# Residual seed height in quasi-mono casting

## Statement

In quasi-mono casting a single-crystal seed lies on the crucible floor under the silicon charge. The charge is melted from above, and the part of the seed that stays solid is the template for the growth that follows.

Let $x$ be the height above the underside of the seed, and let $H$ be the total height of solid and melt in the steady state. The bottom, $x=0$, is held at $T_b$ and the top, $x=H$, at $T_t$. The melting temperature $T_m$ lies between them, $T_b<T_m<T_t$. Heat moves by steady one-dimensional conduction, with constant conductivities $k_s$ in the solid and $k_l$ in the liquid. Then the solid fills the layer $0<x<z$, where

$$
z=H\,\frac{k_s\,(T_m-T_b)}{k_s\,(T_m-T_b)+k_l\,(T_t-T_m)}. \tag{1}
$$

Write $\Delta_s=T_m-T_b$ for the bottom undercooling and $\Delta_l=T_t-T_m$ for the top superheat, and define two positive quantities with the dimension of power per length,

$$
A=k_s\Delta_s,\qquad B=k_l\Delta_l .
$$

The heat flux density $q$ is counted **positive downward** throughout, so that Fourier's law reads $q=k\,dT/dx$. The height of the solid and the flux through the charge are

$$
z=\frac{HA}{A+B},\qquad q=\frac{A+B}{H}. \tag{2}
$$

If the conductivities depend on temperature, (2) holds with

$$
A=\int_{T_b}^{T_m}k_s(T)\,dT,\qquad B=\int_{T_m}^{T_t}k_l(T)\,dT. \tag{3}
$$

Equation (1) then holds with each conductivity replaced by its mean over the temperature interval of its phase.

The height $z$ is the residual seed height when the seed starts with a thickness $z_0>z$ and the melting front does not pass below $z$ on its way to the steady state. The first derivation proves this behaviour of the front for a charge without heat capacity.

## Consequences for a charge with a small superheat

For constant conductivities, solving (1) for the undercooling gives the bottom temperature that leaves a chosen height $z$:

$$
\Delta_s=\frac{k_l}{k_s}\,\frac{z}{H-z}\,\Delta_l. \tag{4}
$$

The right side increases with $z$. The seed is therefore partly melted and partly preserved, $0<z<z_0$, when

$$
0<\Delta_s<\frac{k_l}{k_s}\,\frac{z_0}{H-z_0}\,\Delta_l. \tag{5}
$$

Differentiating (1) at fixed $H$, and using $z(H-z)=H^2AB/(A+B)^2$, gives the response to each boundary temperature:

$$
\frac{\partial z}{\partial\Delta_s}=\frac{z(H-z)}{H\Delta_s}=\frac{k_s(H-z)^2}{k_lH\Delta_l},\qquad
\frac{\partial z}{\partial\Delta_l}=-\frac{z(H-z)}{H\Delta_l}. \tag{6}
$$

The second form of the first derivative follows from (4). A common rise $\delta$ of both boundary temperatures lowers $\Delta_s$ and raises $\Delta_l$ by $\delta$, so the two effects add:

$$
\left.\frac{dz}{d\delta}\right|_{\delta=0}=-\frac{z(H-z)}{H}\left(\frac1{\Delta_s}+\frac1{\Delta_l}\right). \tag{7}
$$

At a fixed target height, the width of the window (5) is proportional to the superheat, and the sensitivities (6) and (7) are inversely proportional to it.

Take a model silicon charge with $H$ = 300 mm and a seed of initial thickness $z_0$ = 30 mm. The top heater is 10 K above the melting temperature, and the melt surface is taken to be at the heater temperature. The conductivities are assumed parameters, $k_s$ = 20 W/(m K) and $k_l$ = 50 W/(m K), so all the numbers below are results for this model. The value of $T_m$ is not needed, because (1) contains it through temperature differences.

| $\Delta_s$ (K) | $z$ (mm) | $q$ (kW/m²) | $\partial z/\partial\Delta_s$ (mm/K) |
|---|---|---|---|
| 0.5 | 5.88 | 1.70 | 11.5 |
| 1 | 11.5 | 1.73 | 11.1 |
| 2 | 22.2 | 1.80 | 10.3 |
| 2.5 | 27.3 | 1.83 | 9.92 |

By (5), the bottom must be below the melting temperature by less than 2.78 K for the front to enter the seed. The row with $\Delta_s$ = 2 K serves as the reference case below. In it 7.78 mm of the seed melt and 22.2 mm remain. The residual height falls by 2.06 mm per kelvin of added superheat, and by 12.3 mm per kelvin of a common rise of both temperatures. It reaches zero when that common rise reaches 2 K.

With a superheat of 50 K, the same residual height requires an undercooling of 10 K, and $\partial z/\partial\Delta_s$ drops from 10.3 to 2.06 mm/K.

The bottom undercooling $\Delta_s$ is varied in the figure, which shows the steady height (1) for superheats of 10 K and 50 K, with $H$ = 300 mm and the conductivities held fixed. The seed is partly melted and partly preserved where a curve lies below the line $z_0$ = 30 mm. The steep curve of the small superheat reaches this line at 2.78 K and the flatter one only at 13.9 K, so the larger superheat widens the window (5) and makes the residual height less sensitive to the bottom temperature.

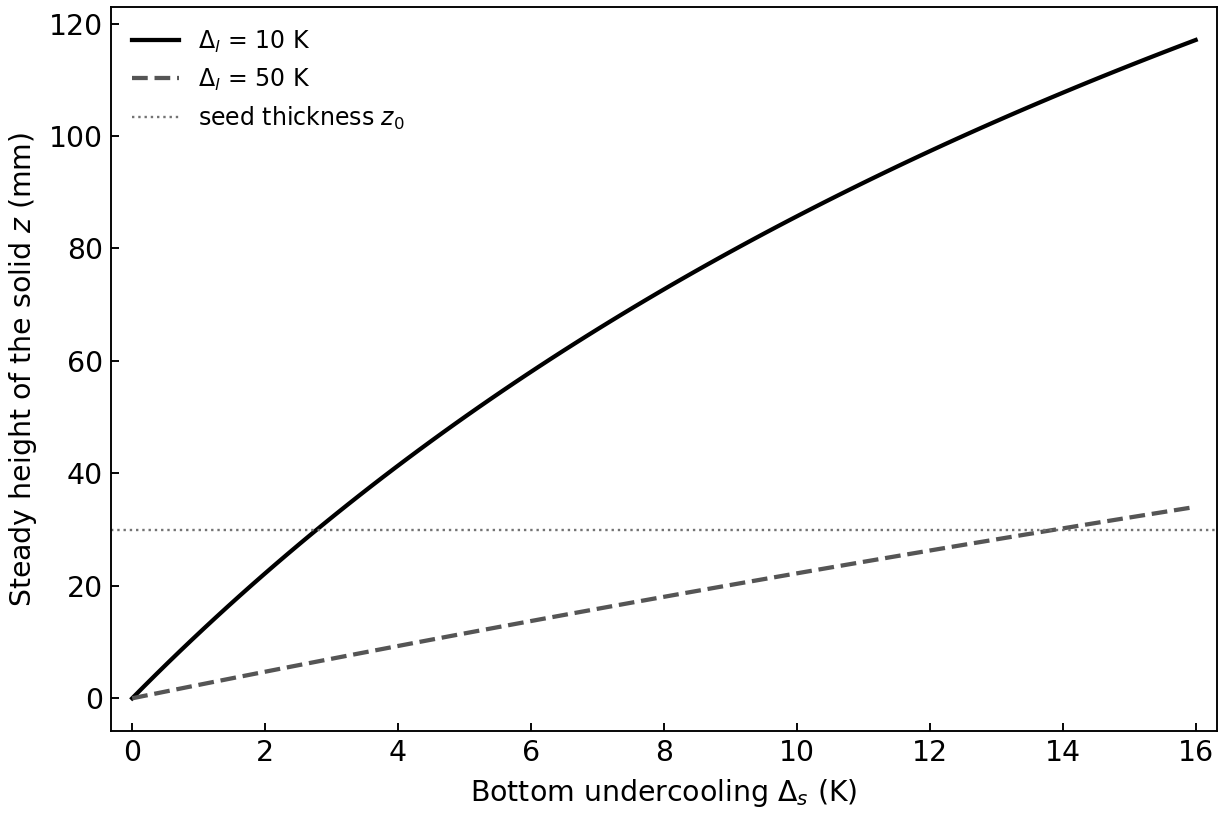

## First derivation: two boundary-value problems joined at the front

This route solves the heat equation in each phase for a trial position of the front, and then fixes that position by the energy balance across it.

**Temperature in each layer.** Let solid occupy $0<x<s$ and melt $s<x<H$, with a plane front at a trial height $s$ and at temperature $T_m$. A slice of thickness $dx$ within one phase receives $q(x+dx)$ from above and passes $q(x)$ downward. With $C$ the heat capacity per unit volume,

$$
C\,\frac{\partial T}{\partial t}=\frac{\partial q}{\partial x}=k\,\frac{\partial^2T}{\partial x^2}.
$$

In the steady state $d^2T/dx^2=0$, so the temperature is linear in each layer. The conditions $T(0)=T_b$, $T(s)=T_m$ and $T(H)=T_t$ fix the four constants of the two straight lines:

$$
T(x)=\begin{cases}
T_b+\Delta_s\,\dfrac{x}{s}, & 0\le x\le s,\\
T_m+\Delta_l\,\dfrac{x-s}{H-s}, & s\le x\le H.
\end{cases} \tag{8}
$$

Inside the solid this temperature is below $T_m$, and inside the melt it is above $T_m$, in agreement with the arrangement of phases that was supposed. The downward fluxes in solid and melt are

$$
q_s=\frac{k_s\Delta_s}{s}=\frac{A}{s},\qquad q_l=\frac{k_l\Delta_l}{H-s}=\frac{B}{H-s}. \tag{9}
$$

**Energy balance at the front.** Let $\Lambda>0$ be the latent heat per unit volume of solid. The front receives $q_l$ from the melt and gives $q_s$ to the solid. When it rises with speed $ds/dt$, freezing releases the power $\Lambda\,ds/dt$ per unit area, which the solid has to carry away in addition to $q_l$. This is the Stefan condition,

$$
\Lambda\,\frac{ds}{dt}=q_s-q_l. \tag{10}
$$

**The front at rest.** Inserting (9) and taking a common denominator,

$$
q_s-q_l=\frac{A(H-s)-Bs}{s(H-s)}=\frac{AH-(A+B)\,s}{s(H-s)}. \tag{11}
$$

The denominator is positive for $0<s<H$. The numerator is linear in $s$, equal to $AH>0$ at the bottom and to $-BH<0$ at the top, so it has a single zero in between:

$$
s=z=\frac{HA}{A+B}.
$$

With the definitions of $A$ and $B$ this is (1). The common flux is $q=A/z=(A+B)/H$, which completes (2). The latent heat has dropped out because it multiplies a speed that is zero.

**Approach to the steady state.** Three further premises make (10) an equation of motion. The boundary temperatures are constant in time. Solid and melt have the same density, so that $H$ is constant and the melt stays at rest. The heat capacity is set to zero, so that (8) holds at each instant. Then (10) and (11) give

$$
\Lambda\,\frac{ds}{dt}=-(A+B)\,\frac{s-z}{s(H-s)}. \tag{12}
$$

A front above $z$ descends and a front below $z$ rises, so the steady position is stable. Put $w=s-z$, with the initial value $w_0=z_0-z>0$. Since

$$
s(H-s)=z(H-z)+(H-2z)\,w-w^2,
$$

separating the variables in (12) and integrating from $w_0$ to $w$ gives

$$
t=\frac{\Lambda}{A+B}\left[z(H-z)\ln\frac{w_0}{w}+(H-2z)(w_0-w)-\frac{w_0^2-w^2}{2}\right]. \tag{13}
$$

The time diverges as $w\to0$, so the front does not cross $z$. The solid below $z$ has therefore not been molten, and $z$ is the residual seed height. For $w\to0$ the logarithm dominates (13), and $w$ decays as $e^{-t/\tau}$ with

$$
\tau=\frac{\Lambda\,z(H-z)}{A+B}. \tag{14}
$$

With an assumed $\Lambda$ = 4 × 10⁹ J/m³, the reference case has $\tau$ = 4.57 × 10⁴ s. The front takes 1.06 × 10⁵ s to move from the original top of the seed to within 1 mm of its final height. At a fixed target height $A+B$ is proportional to $\Delta_l$ by (4), so both times are inversely proportional to the superheat.

## Second derivation: a minimum principle for the whole column

This route treats the charge as one medium. It compares all temperature profiles that have the prescribed end values and locates the front by an inequality, without solving the heat equation or imposing the Stefan condition.

**The medium and the trial profiles.** Let $k(T)$ be positive, bounded and piecewise continuous, equal to $k_s(T)$ below $T_m$ and to $k_l(T)$ above it. The material is solid where $T<T_m$ and liquid where $T>T_m$. A trial profile is any continuous, piecewise smooth function $T(x)$ with $T(0)=T_b$ and $T(H)=T_t$. It need not be monotonic, and it may pass through $T_m$ several times. Define the Kirchhoff potential

$$
u(T)=\int_{T_m}^{T}k(T')\,dT'.
$$

It is continuous and strictly increasing. By (3), $u(T_b)=-A$, $u(T_m)=0$ and $u(T_t)=B$. The flux of a trial profile is $q(x)=k\,dT/dx=du/dx$, and hence

$$
\int_0^H q\,dx=A+B. \tag{15}
$$

All trial profiles thus have the same mean flux, $\bar q=(A+B)/H$.

**The minimum principle.** Assign to each trial profile the number

$$
J=\int_0^H q^2\,dx .
$$

Write $q=\bar q+(q-\bar q)$ and expand the square. The cross term integrates to zero by (15), which leaves

$$
J=\frac{(A+B)^2}{H}+\int_0^H(q-\bar q)^2\,dx. \tag{16}
$$

In a steady state the energy of every slab, latent heat included, is constant. The flux entering any slab then equals the flux leaving it, so $q$ is uniform and equal to $\bar q$. Conversely, a uniform flux leaves the energy of every slab unchanged. By (16), the steady profiles are therefore the trial profiles for which $J$ takes its least value,

$$
J_{\min}=\frac{(A+B)^2}{H}. \tag{17}
$$

This value is attained. Because $u$ is invertible, the relation $u(T(x))=-A+\bar q\,x$ defines a trial profile, and its flux is $\bar q$.

**A bound that contains the position of the front.** By continuity, each trial profile takes the value $T_m$ at one or more heights strictly between $0$ and $H$. Let $s$ be any such height. Since $u=0$ there,

$$
\int_0^s q\,dx=A,\qquad \int_s^H q\,dx=B.
$$

The Cauchy–Schwarz inequality, applied to the functions $q$ and $1$ on each of the two intervals, gives

$$
A^2\le s\int_0^s q^2\,dx,\qquad B^2\le (H-s)\int_s^H q^2\,dx .
$$

Dividing by the lengths of the intervals and adding,

$$
J\ge F(s),\qquad F(s)=\frac{A^2}{s}+\frac{B^2}{H-s}. \tag{18}
$$

**Locating the front.** Subtract (17) from $F(s)$ and use the common denominator $Hs(H-s)$. The numerator is

$$
A^2H(H-s)+B^2Hs-(A+B)^2s(H-s)=A^2(H-s)^2-2AB\,s(H-s)+B^2s^2,
$$

which is a perfect square. Therefore

$$
F(s)-J_{\min}=\frac{\left[A(H-s)-Bs\right]^2}{H\,s\,(H-s)}. \tag{19}
$$

For a steady profile $J=J_{\min}$, and (18) then requires $F(s)\le J_{\min}$. The right side of (19) cannot be negative, so it must vanish. This gives $A(H-s)=Bs$, or

$$
s=z=\frac{HA}{A+B}.
$$

The height $s$ was any point at which the steady profile equals $T_m$, so there is a single such point. By continuity and the end values, the material is solid below it and liquid above it. This proves (2) with the integrals (3). For constant conductivities the integrals are $k_s\Delta_s$ and $k_l\Delta_l$, and (1) follows.

## What each route assumes

**Premises of both routes.** The column has a uniform cross-section and insulated sides, and the temperature depends on height alone. Solid and melt are dense layers in contact, with no gap or loose feedstock between them. Heat is carried by Fourier conduction: the melt is at rest, no radiation passes through the interior, and there are no volume sources. The temperature is continuous, and the phases coexist at one fixed temperature $T_m$. The values $T_b$ and $T_t$ belong to the faces of the silicon itself. Because $H$ is the height in the steady state, neither proof of (1) needs the two densities to be equal.

**The first route** supposes from the start that there is one front, with solid below and melt above. It takes the conductivity to be constant in each phase, which makes the profiles (8) linear, and it imposes the Stefan condition as a separate law at the front. With the added premises of constant boundary temperatures, equal densities and zero heat capacity, it also yields the stability of the front, the absence of overshoot and the times (13) and (14).

**The second route** supposes that the conductivity and the phase are functions of the local temperature, and that the state is steady. It needs neither the number of fronts nor the shape of the profile, and it contains no latent heat. It proves that the front is unique and admits temperature-dependent conductivities. As it involves no time, identifying $z$ with unmelted seed requires the separate premise that the front has not been lower earlier.

The flux balance that the first route imposes is a consequence in the second. From (18) and (9),

$$
\frac{dF}{ds}=-\frac{A^2}{s^2}+\frac{B^2}{(H-s)^2}=-(q_s+q_l)(q_s-q_l),
$$

so $F$ is stationary where the two fluxes agree. Along the motion (10), $dF/dt=-(q_s+q_l)(q_s-q_l)^2/\Lambda\le0$. The moving front of the first route thus descends toward the minimum of the function used in the second.

**Replacing the premise of constant conductivity.** Let the solid have the conductivity $k_s[1+\beta(T_m-T)]$, where $k_s$ is now its value at the melting temperature. Equation (3) gives

$$
A=k_s\Delta_s\left(1+\tfrac12\beta\Delta_s\right).
$$

With an assumed $\beta$ = 0.001 K⁻¹, the residual height of the reference case rises by 0.021 mm.

**Replacing the premise that the surface is at the heater temperature.** Return to constant conductivities. Let the heater be at $T_h=T_m+\Delta_h$ and deliver the flux $q=h\,(T_h-T_t)$, with a constant heat transfer coefficient $h$. The temperature drops from heater to surface and from surface to front add up to

$$
\Delta_h=\frac{q}{h}+\frac{q\,(H-z)}{k_l}=\frac{q\,(H+\ell-z)}{k_l},\qquad \ell=\frac{k_l}{h}.
$$

The coupling acts as an extra melt layer of thickness $\ell$. Equating this flux to $q=k_s\Delta_s/z$ in the solid gives

$$
z=(H+\ell)\,\frac{k_s\Delta_s}{k_s\Delta_s+k_l\Delta_h}. \tag{20}
$$

This holds while a melt layer exists, $z<H$, that is, for $\ell\,k_s\Delta_s<H\,k_l\Delta_h$. It reduces to (1) as $h\to\infty$. Take the reference case with the heater 10 K above melting and an assumed $h$ = 1000 W/(m² K). Then $\ell$ = 50 mm, the melt surface is 8.46 K above melting, and the residual seed height is 25.9 mm in place of 22.2 mm.